\textbf{Student.} A melt of two elements $A$ and $B$ evaporates into vacuum. Why should the atoms not leave in the proportion in which they are present?

\textbf{Lecturer.} Three factors change that proportion: the vapour pressures of the pure elements, the interactions in the liquid and the atomic masses. For $i=A,B$, let $J_i$ be the number of atoms of element $i$ emitted per unit area and time, $M_i$ the mass of one atom, and $p_i$ the equilibrium vapour pressure of the pure liquid $i$ at the temperature $T$. Boltzmann's constant is $k$. We start from five premises.

\begin{enumerate}
\item The melt is a single liquid phase with a flat surface. The surface and the liquid just beneath it are in local equilibrium at $T$, and that liquid has mole fractions $x_A$ and $x_B=1-x_A$.
\item The equilibrium vapour, over the alloy or over either pure liquid, is a classical ideal gas of single atoms.
\item The chemical potentials of the liquid are taken as independent of pressure.
\item The emission rate is fixed by the temperature and composition of the liquid at the surface, whatever vapour lies above it.
\item During evaporation into vacuum no emitted atom returns.
\end{enumerate}

\textbf{Student.} Premise 2 concerns an equilibrium vapour. I asked about a vacuum.

\textbf{Lecturer.} We find the emission rate at equilibrium and then carry it over with premise 4. Enclose the melt in a box at $T$ and let the partial pressures reach their equilibrium values $P_i$. The capital $P_i$ belongs to the alloy, the small $p_i$ to the pure element. By premise 2 the number density in the vapour is $n_i=P_i/kT$, and the velocity component $v$ directed towards the surface has the normalised Maxwell distribution
\begin{equation}
f_i(v)=\sqrt{\frac{M_i}{2\pi kT}}\,\exp\left(-\frac{M_iv^2}{2kT}\right).
\label{eq:maxwell}
\end{equation}
An atom with $v>0$ reaches the surface within a time $dt$ if it starts within a distance $v\,dt$ of it. The atoms with components between $v$ and $v+dv$ therefore supply $n_i v f_i(v)\,dv$ arrivals per unit area and time. The substitution $u=M_iv^2/2kT$ gives
\begin{equation}
\int_0^\infty v\,e^{-M_iv^2/2kT}\,dv=\frac{kT}{M_i}\int_0^\infty e^{-u}\,du=\frac{kT}{M_i},
\end{equation}
so the arrival flux is
\begin{equation}
\Gamma_i=n_i\int_0^\infty v f_i(v)\,dv
=n_i\sqrt{\frac{kT}{2\pi M_i}}
=\frac{P_i}{\sqrt{2\pi M_ikT}}.
\label{eq:arrival}
\end{equation}

\textbf{Student.} That counts arrivals, and I want departures. Besides, some of those atoms could bounce off.

\textbf{Lecturer.} Let $\alpha_i$, with $0<\alpha_i\le 1$, be the fraction of the equilibrium arrivals that join the liquid. The others rebound and count neither as condensed nor as emitted. At equilibrium the amount of each element in the liquid is constant. Since $A$ does not turn into $B$, emission must balance condensation for each element separately:
\begin{equation}
J_i=\alpha_i\Gamma_i=\frac{\alpha_iP_i}{\sqrt{2\pi M_ikT}}.
\label{eq:hk}
\end{equation}
This is the Hertz--Knudsen equation, and $\alpha_i$ is called the evaporation coefficient.

\textbf{Student.} And now you pump the vapour away and keep the same $J_i$? The equilibrium balance does not imply that.

\textbf{Lecturer.} It does not, which is why premise 4 is a separate, kinetic assumption. With temperature and surface composition held fixed, it says that removing the vapour stops the arrivals and leaves the emission unchanged. By premise 5 nothing comes back, so Eq.~(\ref{eq:hk}) is also the net loss into vacuum. In it $P_i$ remains the pressure that the liquid would sustain in the closed box.

\textbf{Student.} Then put $P_i=x_ip_i$ and we are finished.

\textbf{Lecturer.} That would add the premise of an ideal solution. We can get $P_i$ without it, from the equality of the chemical potential in liquid and vapour. For a component of an ideal gas, the chemical potential per atom obeys $d\mu_i^{\mathrm{v}}=kT\,dP_i/P_i$ at fixed $T$. Integration from $p_i$ to $P_i$ gives
\begin{equation}
\mu_i^{\mathrm{v}}(P_i)=\mu_i^{\mathrm{v}}(p_i)+kT\ln\frac{P_i}{p_i}.
\label{eq:muv}
\end{equation}
For the liquid, define the activity coefficient $g_i$ by
\begin{equation}
\mu_i^{\mathrm{l}}=\mu_i^{*}+kT\ln(g_ix_i),
\label{eq:mul}
\end{equation}
where $\mu_i^{*}$ is the chemical potential of the pure liquid at the same $T$. With this convention $g_i=1$ at $x_i=1$. The pure liquid coexists with its vapour at $p_i$, so $\mu_i^{*}=\mu_i^{\mathrm{v}}(p_i)$, and by premise 3 the same $\mu_i^{*}$ applies at the total pressure over the alloy. When we equate Eqs.~(\ref{eq:muv}) and (\ref{eq:mul}) these reference terms cancel, leaving
\begin{equation}
P_i=g_ix_ip_i,
\qquad
J_i=\frac{\alpha_ig_ix_ip_i}{\sqrt{2\pi M_ikT}}.
\label{eq:flux}
\end{equation}
Divide the flux of $A$ by that of $B$. The common factor $\sqrt{2\pi kT}$ drops out, and a factor $\alpha_A/\alpha_B$ remains. As a sixth premise we take $\alpha_A=\alpha_B$ at each composition considered. Then
\begin{equation}
\boxed{\;\frac{J_A}{J_B}=\frac{g_Ax_Ap_A}{g_Bx_Bp_B}\sqrt{\frac{M_B}{M_A}}\;}
\label{eq:ratio}
\end{equation}
under premises 1 to 6. The two coefficients need not equal one, since any common value cancels.

\textbf{Student.} The square root looks upside down. A heavier atom carries more material away.

\textbf{Lecturer.} Equation~(\ref{eq:ratio}) counts atoms. At equal partial pressures the two vapours have equal number densities, and Eq.~(\ref{eq:arrival}) shows that the lighter atoms cross a plane more often. For the mass fluxes $M_iJ_i$, multiply by $M_A/M_B$, and the root turns over:
\begin{equation}
\frac{M_AJ_A}{M_BJ_B}=\frac{g_Ax_Ap_A}{g_Bx_Bp_B}\sqrt{\frac{M_A}{M_B}}.
\label{eq:mass}
\end{equation}

\textbf{Student.} Suppose the outermost atomic layer is enriched in one element. The atoms leave from that layer, so should its composition not go into the formula?

\textbf{Lecturer.} The composition entered $P_i$ through the chemical potential. By premise 1 the outermost layer shares each chemical potential with the liquid just beneath it, so $P_i$ can be evaluated in that liquid, with $g_i$ and $x_i$ both referring to it. This is what surface mole fraction means in Eq.~(\ref{eq:ratio}). It equals the mean mole fraction of the melt if we assume in addition that the melt is well mixed.

\textbf{Student.} I still distrust $g_i$. You defined it so that Eq.~(\ref{eq:mul}) holds, so how does it predict anything?

\textbf{Lecturer.} It is fixed by the Gibbs energy of the liquid, without reference to any evaporation rate. Take as a model the regular solution of $N_A$ and $N_B$ atoms, with $N=N_A+N_B$ and a constant interaction energy $w$:
\begin{equation}
G=N_A\mu_A^{*}+N_B\mu_B^{*}
+kT\left(N_A\ln\frac{N_A}{N}+N_B\ln\frac{N_B}{N}\right)
+w\,\frac{N_AN_B}{N}.
\label{eq:gibbs}
\end{equation}
Write $\omega=w/kT$. The second derivative of $G/N$ with respect to $x_A$ is $kT[1/(x_Ax_B)-2\omega]$. Since $x_Ax_B\le 1/4$, it is positive at every composition when $\omega<2$, and the liquid then does not separate into two liquids, in agreement with premise 1.

Now form $\mu_A^{\mathrm{l}}=\partial G/\partial N_A$ at fixed $N_B$. The bracket in Eq.~(\ref{eq:gibbs}) contributes $\ln x_A+1-x_A-x_B=\ln x_A$, and the derivative of $N_AN_B/N$ is $x_B-x_Ax_B=x_B^2$. Comparison with Eq.~(\ref{eq:mul}), and the same steps for $B$, give
\begin{equation}
\ln g_A=\omega x_B^2,\qquad \ln g_B=\omega x_A^2.
\label{eq:g}
\end{equation}
Because $x_B^2-x_A^2=1-2x_A$, Eq.~(\ref{eq:ratio}) becomes
\begin{equation}
\frac{J_A}{J_B}=K\,\frac{x_A}{x_B},\qquad
K=K_0\,e^{\omega(1-2x_A)},\qquad
K_0=\frac{p_A}{p_B}\sqrt{\frac{M_B}{M_A}}.
\label{eq:K}
\end{equation}

\textbf{Student.} Then the atoms do leave in the proportion of the melt if $K=1$.

\textbf{Lecturer.} Yes. The fraction of $A$ among the emitted atoms is $y=J_A/(J_A+J_B)=Kx_A/(x_B+Kx_A)$, so
\begin{equation}
y-x_A=\frac{(K-1)\,x_Ax_B}{x_B+Kx_A}.
\label{eq:y}
\end{equation}
For a mixture this vanishes when $K=1$, which is called congruent evaporation. For $\omega\neq0$, Eq.~(\ref{eq:K}) puts it at
\begin{equation}
x_A=\frac12\left(1+\frac{\ln K_0}{\omega}\right),
\label{eq:congruent}
\end{equation}
which lies strictly between 0 and 1 when $|\ln K_0|<|\omega|$ and fails to do so otherwise.

\textbf{Student.} Away from that point the melt must change its composition, and your fixed $x_A$ is gone.

\textbf{Lecturer.} Equation~(\ref{eq:ratio}) then holds at each instant with the current composition. For a well-mixed melt of surface area $S$ that is not replenished, $dN_A/dt=-SJ_A$ and $dN/dt=-S(J_A+J_B)$. The quotient rule applied to $x_A=N_A/N$ gives
\begin{equation}
\frac{dx_A}{dt}=-\frac{S(J_A+J_B)}{N}\,(y-x_A).
\label{eq:drift}
\end{equation}
By Eq.~(\ref{eq:y}), the melt grows poorer in $A$ as long as $K>1$.

\textbf{Student.} Try a case in which $A$ is the minority and $w$ is negative. Both reduce its share of the flux, so perhaps they cancel a higher vapour pressure.

\textbf{Lecturer.} Take a model of an Ag--Au melt that obeys our six premises and Eq.~(\ref{eq:gibbs}), with $A$ as silver and $B$ as gold, at $T=1500$~K and $x_A=0.2$. The atomic masses are $M_A=107.87$~amu and $M_B=196.97$~amu. We assume the round values $p_A=40$~Pa, $p_B=0.07$~Pa, $w=-0.15$~eV and $\alpha_A=\alpha_B=1$, so the results belong to this model and are not measured properties of the alloy.

Here $\omega=-1.16$, which satisfies $\omega<2$, and Eq.~(\ref{eq:g}) gives $g_A=0.476$ and $g_B=0.955$. From Eq.~(\ref{eq:flux}) the equilibrium partial pressures are $P_A=3.81$~Pa and $P_B=0.0535$~Pa, and the fluxes are
\begin{equation}
J_A=2.49 \times 10^{22}\ \mathrm{m^{-2}\,s^{-1}},\qquad
J_B=2.59 \times 10^{20}\ \mathrm{m^{-2}\,s^{-1}}.
\end{equation}
Written as the product of the activity-coefficient, composition, pressure and mass factors, in that order, Eq.~(\ref{eq:ratio}) reads
\begin{equation}
\frac{J_A}{J_B}=0.498\times0.250\times571\times1.35=96.2.
\end{equation}
Your two factors are both below one, but the pressure factor outweighs them. The ratio of the mass fluxes, Eq.~(\ref{eq:mass}), is 52.7. Since $\ln K_0=6.65$ exceeds $|\omega|=1.16$, we have $K>1$ at every composition: the model has no congruent point, and a well-mixed melt that is not replenished grows steadily poorer in silver. At the stated composition $K=385$, and a liquid with a silver fraction of 0.2 emits a vapour flux with a silver fraction of $y=0.990$.

The flux ratio $J_A/J_B$ of this model, plotted against $x_A$ at $T=1500$ K and $w=-0.15$ eV, stays far above the proportion $x_A/x_B$ in the melt and never meets it. The gap on the logarithmic axis is the factor $K$, which grows from 240 in nearly pure gold to 2500 in nearly pure silver. Comparison with the ideal solution, $w=0$, shows that the interactions lower the ratio for $x_A<1/2$ and raise it for $x_A>1/2$, by a factor of at most $e^{|\omega|}=3.2$.

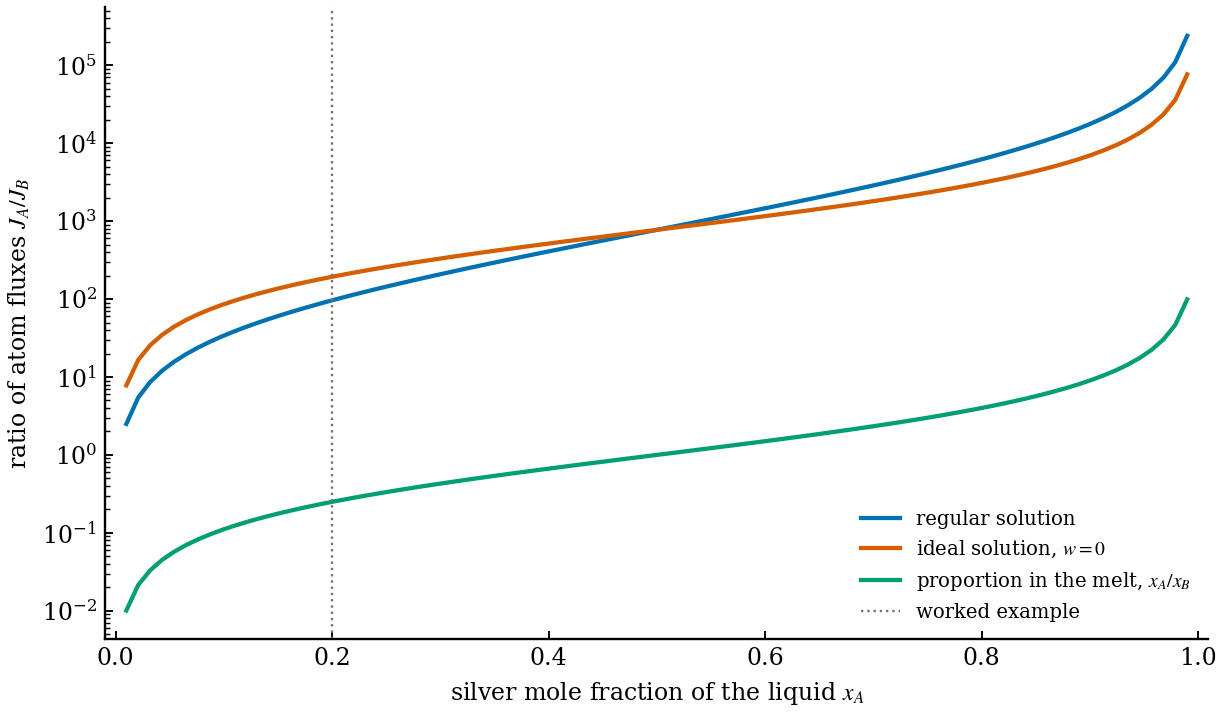

